\section*{Compound noise of photons and secondary electrons}

\subsection*{Statement}

Let $K$ be the random number of photons absorbed in a chosen region of resist, and let $X_i$ be the number of electrons released by the $i$-th absorbed photon. Each electron is counted with the photon that released it, wherever the electron comes to rest. The total electron number is
\begin{equation}
S=\sum_{i=1}^{K}X_i ,\qquad S=0\ \mathrm{if}\ K=0 .
\label{eq:sum}
\end{equation}

The premises are:
\begin{enumerate}
\item $K$ has a Poisson distribution with mean $N>0$.
\item The yields $X_i$ are non-negative integers with one common distribution, of mean $m>0$ and finite variance $Fm$. The number $F\ge 0$ is the Fano factor of the yield.
\item The yields are independent of one another and of $K$.
\end{enumerate}

Write $\mathrm{E}$ for the mean and $\mathrm{Var}$ for the variance, and define the relative variance of $S$ as $r^2=\mathrm{Var}(S)/\mathrm{E}(S)^2$. Then
\begin{equation}
\mathrm{E}(S)=Nm ,\qquad \mathrm{Var}(S)=Nm\,(m+F),
\label{eq:moments}
\end{equation}
\begin{equation}
r^2=\frac{1}{N}\left(1+\frac{F}{m}\right)\ \ge\ \frac{1}{N} .
\label{eq:main}
\end{equation}
The term $1/N$ is the photon term and $F/(Nm)$ is the electron term. No choice of yield distribution brings $r^2$ below $1/N$.

\subsection*{Proof}

\paragraph{Step 1: moments of the photon number.} The Poisson distribution is
\begin{equation}
P(K=k)=e^{-N}\frac{N^k}{k!},\qquad k=0,1,2,\dots
\label{eq:poisson}
\end{equation}
In the mean, the term $k=0$ vanishes and the factor $k$ cancels against $k!$:
\begin{equation}
\mathrm{E}(K)=e^{-N}\sum_{k=1}^{\infty}\frac{N^k}{(k-1)!}
=N e^{-N}\sum_{j=0}^{\infty}\frac{N^j}{j!}=N .
\label{eq:k1}
\end{equation}
In the mean of $K(K-1)$, the terms $k=0$ and $k=1$ vanish, and the same cancellation gives
\begin{equation}
\mathrm{E}\left[K(K-1)\right]=e^{-N}\sum_{k=2}^{\infty}\frac{N^k}{(k-2)!}=N^2 .
\label{eq:k2}
\end{equation}

\paragraph{Step 2: electrons from a fixed number of photons.} Fix $K=k$. Because the yields are independent of $K$, this condition leaves their distribution unchanged. Linearity of the mean gives
\begin{equation}
\mathrm{E}(S\,|\,K=k)=km .
\label{eq:c1}
\end{equation}
For the second moment, expand the square of the sum into equal and unequal indices:
\begin{equation}
\left(\sum_{i=1}^{k}X_i\right)^2=\sum_{i=1}^{k}X_i^2+\sum_{i\ne j}X_iX_j .
\label{eq:square}
\end{equation}
The first sum has $k$ terms. The definition of the variance gives each of them the mean
\begin{equation}
\mathrm{E}(X^2)=\mathrm{Var}(X)+\mathrm{E}(X)^2=Fm+m^2 .
\label{eq:x2}
\end{equation}
The second sum has $k(k-1)$ terms. Independence gives each of them the mean $\mathrm{E}(X_i)\,\mathrm{E}(X_j)=m^2$. Hence
\begin{equation}
\mathrm{E}(S^2\,|\,K=k)=k\,(Fm+m^2)+k(k-1)\,m^2 .
\label{eq:c2}
\end{equation}

\paragraph{Step 3: average over the photon number.} Weight (\ref{eq:c1}) and (\ref{eq:c2}) with $P(K=k)$ and sum over $k$. With (\ref{eq:k1}) and (\ref{eq:k2}) this gives
\begin{equation}
\mathrm{E}(S)=Nm ,\qquad
\mathrm{E}(S^2)=N(Fm+m^2)+N^2m^2 .
\label{eq:avg}
\end{equation}
Subtracting the squared mean removes $N^2m^2$:
\begin{equation}
\mathrm{Var}(S)=\mathrm{E}(S^2)-\mathrm{E}(S)^2=N(Fm+m^2)=Nm\,(m+F) .
\label{eq:var}
\end{equation}
This proves (\ref{eq:moments}).

\paragraph{Step 4: relative variance and its bound.} Division by $\mathrm{E}(S)^2=N^2m^2$ gives
\begin{equation}
r^2=\frac{Nm\,(m+F)}{N^2m^2}=\frac{m+F}{Nm}=\frac1N+\frac{F}{Nm} .
\label{eq:split}
\end{equation}
Since $F\ge0$ and $m>0$, the second term is non-negative, which proves the bound in (\ref{eq:main}). Equality holds exactly when $F=0$, that is, when every photon releases the same number of electrons with probability one. $\square$

\subsection*{Consequences}

\paragraph{Origin of the two terms.} If every yield were replaced by its mean, the electron number would be $mK$. Its variance is $m^2\,\mathrm{Var}(K)$, and (\ref{eq:k1}) and (\ref{eq:k2}) give $\mathrm{Var}(K)=N^2+N-N^2=N$. The relative variance of $mK$ is therefore
\begin{equation}
\frac{m^2N}{(Nm)^2}=\frac1N .
\label{eq:photononly}
\end{equation}
The yield multiplies the fluctuation and the mean of the photon number by the same factor $m$, so it cancels from the photon term.

\paragraph{Large yield.} At fixed $N$ and fixed $F$,
\begin{equation}
\lim_{m\to\infty}r^2=\frac1N .
\label{eq:limit}
\end{equation}
If the yield grows by multiplying each $X_i$ by a fixed integer $c$, its mean becomes $cm$ and its variance $c^2Fm=(cF)(cm)$. The Fano factor then becomes $cF$, the ratio $F/m$ is unchanged, and so is $r^2$. A larger yield thus reduces the electron term if and only if it reduces $F/m$.

\paragraph{Comparison with independent electrons.} A Poisson distribution with the same mean electron number $Nm$ has relative variance $1/(Nm)$. The ratio of (\ref{eq:split}) to this value is
\begin{equation}
\frac{r^2}{1/(Nm)}=m+F=\frac{\mathrm{E}(X^2)}{m}\ \ge\ 1 .
\label{eq:ratio}
\end{equation}
The inequality follows because $X^2\ge X$ for every non-negative integer $X$. Counting electrons as if they arrived independently therefore never overestimates the noise. It underestimates the noise whenever a photon can release two or more electrons.

\paragraph{Absorption of incident photons.} Let the number of incident photons be Poisson distributed with mean $N_0$, and let each be absorbed independently with probability $a$, where $0<a<1$. The probability of $s$ absorptions is the sum over all incident numbers $k\ge s$:
\begin{equation}
P(K=s)=\sum_{k=s}^{\infty}e^{-N_0}\frac{N_0^k}{k!}\,
\frac{k!}{s!\,(k-s)!}\,a^s(1-a)^{k-s} .
\label{eq:thin1}
\end{equation}
Cancel $k!$ and set $j=k-s$:
\begin{equation}
P(K=s)=e^{-N_0}\frac{(aN_0)^s}{s!}\sum_{j=0}^{\infty}\frac{[(1-a)N_0]^j}{j!}
=e^{-aN_0}\frac{(aN_0)^s}{s!} .
\label{eq:thin2}
\end{equation}
The absorbed number is again Poisson distributed, with mean $N=aN_0$, as premise 1 requires.

\subsection*{Numerical illustration}

Consider a model polymer resist exposed to photons of energy $E_\gamma=92$ eV at an incident dose $D=0.03$ J/cm$^2$. The region is a square of side $L=10$ nm, taken through the full film thickness. The incident number is taken as Poisson distributed, and each photon is absorbed independently with an assumed probability $a=0.2$. The mean numbers of incident and absorbed photons are
\begin{equation}
N_0=\frac{DL^2}{E_\gamma}=2035,\qquad N=aN_0=407 .
\label{eq:numbers}
\end{equation}

Each absorbed photon releases between 1 and 5 electrons, independently of the other photons. The assumed probabilities are 0.1 for 1 and for 5 electrons, 0.2 for 2 and for 4 electrons, and 0.4 for 3 electrons. This distribution has mean $m=3.0$ and variance $Fm=1.2$, so that $F=0.40$. Equation (\ref{eq:main}) gives
\begin{equation}
r^2=\frac1N\left(1+\frac Fm\right)=0.278\,\% ,\qquad r=5.28\,\% .
\label{eq:result}
\end{equation}

The photon term alone gives a relative standard deviation $1/\sqrt N=4.96\,\%$ and supplies 88.2\,\% of the relative variance. Treating the $Nm=1221$ electrons as independent would give $1/\sqrt{Nm}=2.86\,\%$, which is too small by the factor $\sqrt{m+F}=1.84$. In this model, no increase of the yield at fixed dose and absorption lowers $r$ below 4.96\,\%.

Step 4, the bound on the relative variance, is illustrated by plotting $r$ against the mean yield $m$, with $N=407$ and $F=0.40$ held fixed. As $m$ grows, $r$ falls towards the photon term $1/\sqrt N$ and stays above it, whereas the value $1/\sqrt{Nm}$ for independent electrons keeps falling.

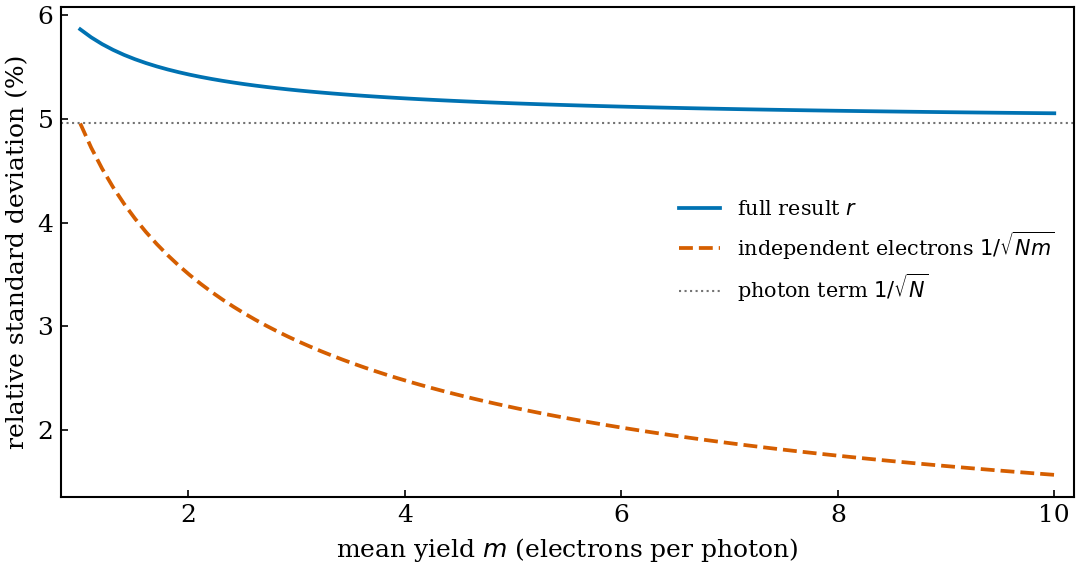

